# Polarisation apodisation of uncoated lens surfaces

**The statement.** A meridional ray, one that lies in a plane containing the lens axis, crosses $N$ uncoated surfaces. Its angles of incidence and refraction at surface $i$ are $a_i$ and $b_i$. Let $T_s$ and $T_p$ be the fractions of its power that are transmitted when the electric field is perpendicular to that plane (s) or lies in it (p). Then

$$\frac{T_s}{T_p}=\prod_{i=1}^{N}\cos^2(a_i-b_i). \tag{1}$$

The angles change from ray to ray, so the transmission varies across the pupil in a way that depends on polarisation. This variation is the polarisation apodisation.

**The premises, which set the range of validity.**

1. The light is monochromatic. Each medium is linear, homogeneous, isotropic, non-magnetic and lossless, with a real positive index.
2. The surfaces are abrupt boundaries without films, free charges or currents. They are surfaces of revolution about a common axis.
3. Ray optics applies: a ray is refracted like a plane wave at the local tangent plane, and power travels along ray tubes.
4. Each surface transmits a propagating wave, so $|a_i|,|b_i|<\pi/2$.
5. The directly transmitted ray is counted, and reflected light is discarded.

## One surface

**On directions and signs.** Put the tangent plane at $z=0$, with index $n$ for $z<0$ and $n'$ for $z>0$, and let $xz$ be the plane of incidence. Angles carry a sign and are measured from $+z$ towards $+x$. Each wave varies as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$. The boundary conditions must hold at every $x$, so the three waves share the same $k_x$. This gives the law of reflection and Snell's law,

$$n\sin a=n'\sin b. \tag{2}$$

The incident, reflected and transmitted unit directions $\hat{\mathbf k}$ are therefore $(\sin a,0,\cos a)$, $(\sin a,0,-\cos a)$ and $(\sin b,0,\cos b)$.

For each wave define $\hat{\mathbf s}=\hat{\mathbf y}$ and $\hat{\mathbf p}=\hat{\mathbf s}\times\hat{\mathbf k}$. The $x$ components of the three $\hat{\mathbf p}$ vectors are $\cos a$, $-\cos a$ and $\cos b$. Faraday's law gives $\mathbf H=(n/Z_0)\,\hat{\mathbf k}\times\mathbf E$ in a medium of index $n$, where $Z_0$ is the vacuum impedance. Thus an electric field along $\hat{\mathbf s}$ has its magnetic field along $-\hat{\mathbf p}$, and one along $\hat{\mathbf p}$ has its magnetic field along $\hat{\mathbf s}$.

**On the boundary conditions.** By premise 2 the tangential components of $\mathbf E$ and $\mathbf H$ are continuous. The s wave involves $E_y$ and $H_x$, and the p wave involves $E_x$ and $H_y$, so the two problems separate. Take unit incident electric amplitude, and call the reflected and transmitted amplitudes $r$ and $t$. For s,

$$1+r_s=t_s,\qquad n\cos a\,(1-r_s)=n'\cos b\;t_s .$$

For p,

$$\cos a\,(1-r_p)=\cos b\;t_p,\qquad n\,(1+r_p)=n'\,t_p .$$

In each pair, isolate $1+r$ and $1-r$ and add them, which removes $r$:

$$2=t_s\left(1+\frac{n'\cos b}{n\cos a}\right),\qquad 2=t_p\left(\frac{n'}{n}+\frac{\cos b}{\cos a}\right).$$

Solving gives the Fresnel transmission coefficients,

$$t_s=\frac{2n\cos a}{n\cos a+n'\cos b},\qquad t_p=\frac{2n\cos a}{n'\cos a+n\cos b}. \tag{3}$$

By premises 1 and 4 both are real and positive. The surface therefore introduces no phase difference between s and p.

**On passing from amplitude to power.** A plane wave carries the mean intensity $n|E|^2/(2Z_0)$ along $\hat{\mathbf k}$. A surface patch $dA$ is the footprint of an incident tube of cross-section $dA\cos a$ and of a transmitted tube of cross-section $dA\cos b$. The power transmittance of the surface is consequently

$$\tau=\frac{n'\cos b}{n\cos a}\,t^2 ,$$

and with (3),

$$\tau_s=\frac{4nn'\cos a\cos b}{(n\cos a+n'\cos b)^2},\qquad \tau_p=\frac{4nn'\cos a\cos b}{(n'\cos a+n\cos b)^2}. \tag{4}$$

The factor in front of $t^2$ is the same for both polarisations, so $\tau_s/\tau_p=(t_s/t_p)^2$.

**On the step that removes the indices.** From (3),

$$\frac{t_s}{t_p}=\frac{n'\cos a+n\cos b}{n\cos a+n'\cos b}.$$

Multiply the denominator by $\cos(a-b)=\cos a\cos b+\sin a\sin b$:

$$\begin{aligned}(n\cos a+n'\cos b)\cos(a-b)={}&n\cos^2a\cos b+n'\cos a\cos^2b\\&+(n\sin a)\cos a\sin b+(n'\sin b)\sin a\cos b .\end{aligned}$$

By (2) the two bracketed factors in the last line may be exchanged. The third term then becomes $n'\cos a\sin^2b$ and the fourth becomes $n\sin^2a\cos b$. The first and fourth terms add to $n\cos b$, and the second and third add to $n'\cos a$. Their sum is the numerator of $t_s/t_p$, so

$$\frac{t_s}{t_p}=\cos\delta,\qquad \frac{\tau_s}{\tau_p}=\cos^2\delta,\qquad \delta=a-b. \tag{5}$$

No sine was divided out, so (5) includes normal incidence. Since $a$ and $b$ have the same sign, $|\delta|<\pi/2$ and $\cos\delta>0$.

**On the meaning of $\delta$.** Let the incident ray, the refracted ray and the surface normal make angles $u$, $u'$ and $\nu$ with the lens axis. Then $a=u-\nu$ and $b=u'-\nu$, so $\delta=u-u'$ is the deviation of the ray. The orientation of the surface has dropped out.

**On "independent of the indices".** The indices are absent from (5) once the angles are given. They still enter through (2), which determines $b$, and hence $\delta$, from $a$ and $n'/n$. What (5) establishes is that two surfaces which deviate a ray equally have equal s-to-p ratios, whatever their index steps. The cosine is even, so p is favoured for either sign of the deviation, on entering the glass and on leaving it.

## A sequence of surfaces

**On why the ratios multiply.** At a point of a meridional plane, the normal to a surface of revolution lies in that plane. The refracted ray is a linear combination of the incident direction and the normal, so it lies in that plane too. By induction the meridional plane is the plane of incidence at every surface, and a single vector $\hat{\mathbf s}$ serves the whole path. Light that starts as s stays s, and light that starts as p stays p.

Between surfaces the power in a tube is conserved, and both polarisations acquire the same phase, by premises 1 and 3. No reflected light is added, by premise 5. Hence $T_s=\prod_i\tau_{s,i}$ and $T_p=\prod_i\tau_{p,i}$. Dividing and using (5) at each surface gives

$$\frac{T_s}{T_p}=\kappa^2,\qquad \kappa=\prod_{i=1}^{N}\cos\delta_i,\qquad \delta_i=a_i-b_i, \tag{6}$$

which is (1). The s and p light follow the same tube, so for equal inputs $\kappa^2$ is also the ratio of the emerging intensities.

**On why a common plane of incidence matters.** The proof used a common plane of incidence. Take instead two refractions of equal deviation $\delta$ whose planes of incidence are perpendicular. Light that is s at the first is p at the second, and conversely. The two amplitude products, $t_{s,1}t_{p,2}$ and $t_{p,1}t_{s,2}$, both equal $t_{p,1}t_{p,2}\cos\delta$. The power ratio is then 1, whereas the product in (1) would give $\cos^4\delta$.

**On sharing the deviation.** No factor in (6) exceeds 1, so opposite deviations that cancel in the ray direction do not cancel in $\kappa$. Put $\Delta=\sum_i|\delta_i|$. The function $\ln\cos\delta$ has second derivative $-1/\cos^2\delta$ and is concave, so Jensen's inequality gives $\ln\kappa\le N\ln\cos(\Delta/N)$.

For $\Delta<\pi/2$ there is also a lower bound. It follows from repeated use of $\cos\xi\cos\eta\ge\cos(\xi+\eta)$, which holds for non-negative acute angles because the difference of the two sides is $\sin\xi\sin\eta$. Together,

$$\cos^2\Delta\;\le\;\frac{T_s}{T_p}\;\le\;\cos^{2N}\frac{\Delta}{N}. \tag{7}$$

The lower bound is reached when one surface does all the bending. The upper bound is reached when all $N$ surfaces bend the ray equally.

## Across the pupil

**On the pattern for linear polarisation.** Every ray from an axial object point is meridional, and by symmetry $T_p$ and $\kappa$ do not depend on its azimuth. Let $\varphi$ be the azimuth of its meridional plane, measured from a fixed transverse direction $X$, and let $\hat{\mathbf s}$ point towards increasing $\varphi$. Attach to the ray the axes

$$\hat{\mathbf e}_X=\hat{\mathbf p}\cos\varphi-\hat{\mathbf s}\sin\varphi,\qquad \hat{\mathbf e}_Y=\hat{\mathbf p}\sin\varphi+\hat{\mathbf s}\cos\varphi .$$

Normalise amplitudes so that their squares are powers, and omit the common phase. A unit input along $\hat{\mathbf e}_X$ has $(p,s)$ components $(\cos\varphi,-\sin\varphi)$ and emerges with $\sqrt{T_p}\,(\cos\varphi,-\kappa\sin\varphi)$. Projecting on the axes of the emerging ray gives

$$E_X=\sqrt{T_p}\,(\cos^2\varphi+\kappa\sin^2\varphi),\qquad E_Y=\sqrt{T_p}\,(1-\kappa)\sin\varphi\cos\varphi .$$

The transmitted power is $T_p\cos^2\varphi+T_s\sin^2\varphi$. With the double-angle formulas this becomes

$$T(\varphi)=\frac{T_p+T_s}{2}\,(1+D\cos2\varphi),\qquad D=\frac{1-\kappa^2}{1+\kappa^2}. \tag{8}$$

The diattenuation $D$ is thus the depth of a twofold modulation around each ring of the pupil.

**On the rotation of the field.** Both components are real, so the light remains linearly polarised. For $0<\varphi<\pi/2$ its angle to the meridional plane changes from $\varphi$ to $\varphi'$, with $\tan\varphi'=\kappa\tan\varphi$. Writing $w=\tan\varphi$, the rotation $\chi=\varphi-\varphi'$ obeys

$$\tan\chi=\frac{(1-\kappa)\,w}{1+\kappa w^2}.$$

The derivative with respect to $w$ is proportional to $1-\kappa w^2$, so the maximum lies at $w=\kappa^{-1/2}$:

$$\tan\chi_{\max}=\frac{1-\kappa}{2\sqrt\kappa}. \tag{9}$$

## Numerical illustration: an i-line lens

**The model.** Take a plano-convex lens at 365 nm in a medium of index 1. Assume a glass index $n_g$ = 1.6 at that wavelength, a radius of curvature $R$ = 100 mm and a centre thickness of 25 mm. The results belong to this model lens.

Collimated light meets the convex face first. For a ray at height $h$, the geometry of the sphere and (2) give

$$\sin a_1=\frac hR,\qquad \sin b_1=\frac{h}{n_gR}.$$

The ray then travels at $u=-\delta_1$ to the axis. The normal of the flat face is parallel to the axis, so

$$a_2=-\delta_1,\qquad \sin b_2=-n_g\sin\delta_1 .$$

In the table $T_s$ and $T_p$ are products of the transmittances (4), and the last column is computed from the deviations by (6).

| $h$ (mm) | $\delta_1$ (degrees) | $\delta_2$ (degrees) | $T_s$ | $T_p$ | $T_s/T_p$ | $\cos^2\delta_1\cos^2\delta_2$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0.8963 | 0.8963 | 1 | 1 |
| 20 | 4.36 | 2.62 | 0.8928 | 0.8998 | 0.9921 | 0.9921 |
| 40 | 9.10 | 5.56 | 0.8802 | 0.9113 | 0.9658 | 0.9658 |
| 60 | 14.85 | 9.36 | 0.8498 | 0.9342 | 0.9097 | 0.9097 |

**Reading the table.** From row to row $T_p$ rises and $T_s$ falls. The outermost ray is bent through $\Delta$ = 24.2°, for which (7) confines the ratio between 0.832 and 0.914; the lens gives 0.910. On that ring of the pupil, (8) gives a diattenuation of 4.73 %, and by (9) a linearly polarised input is rotated by at most 1.36°.

The plot below shows $T_s/T_p$ against the ray height $h$ for the model lens, with $n_g$ = 1.6 and $R$ = 100 mm, together with the two bounds (7) evaluated at each ray's own total deviation $\Delta$. The ratio equals 1 on the axis and falls ever more steeply towards the edge of the pupil. It stays close to the upper bound throughout, because the two surfaces bend the ray by comparable amounts.

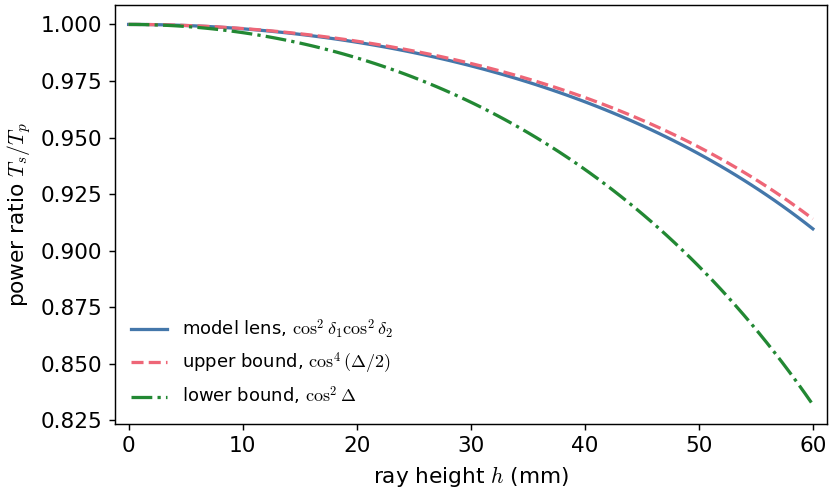

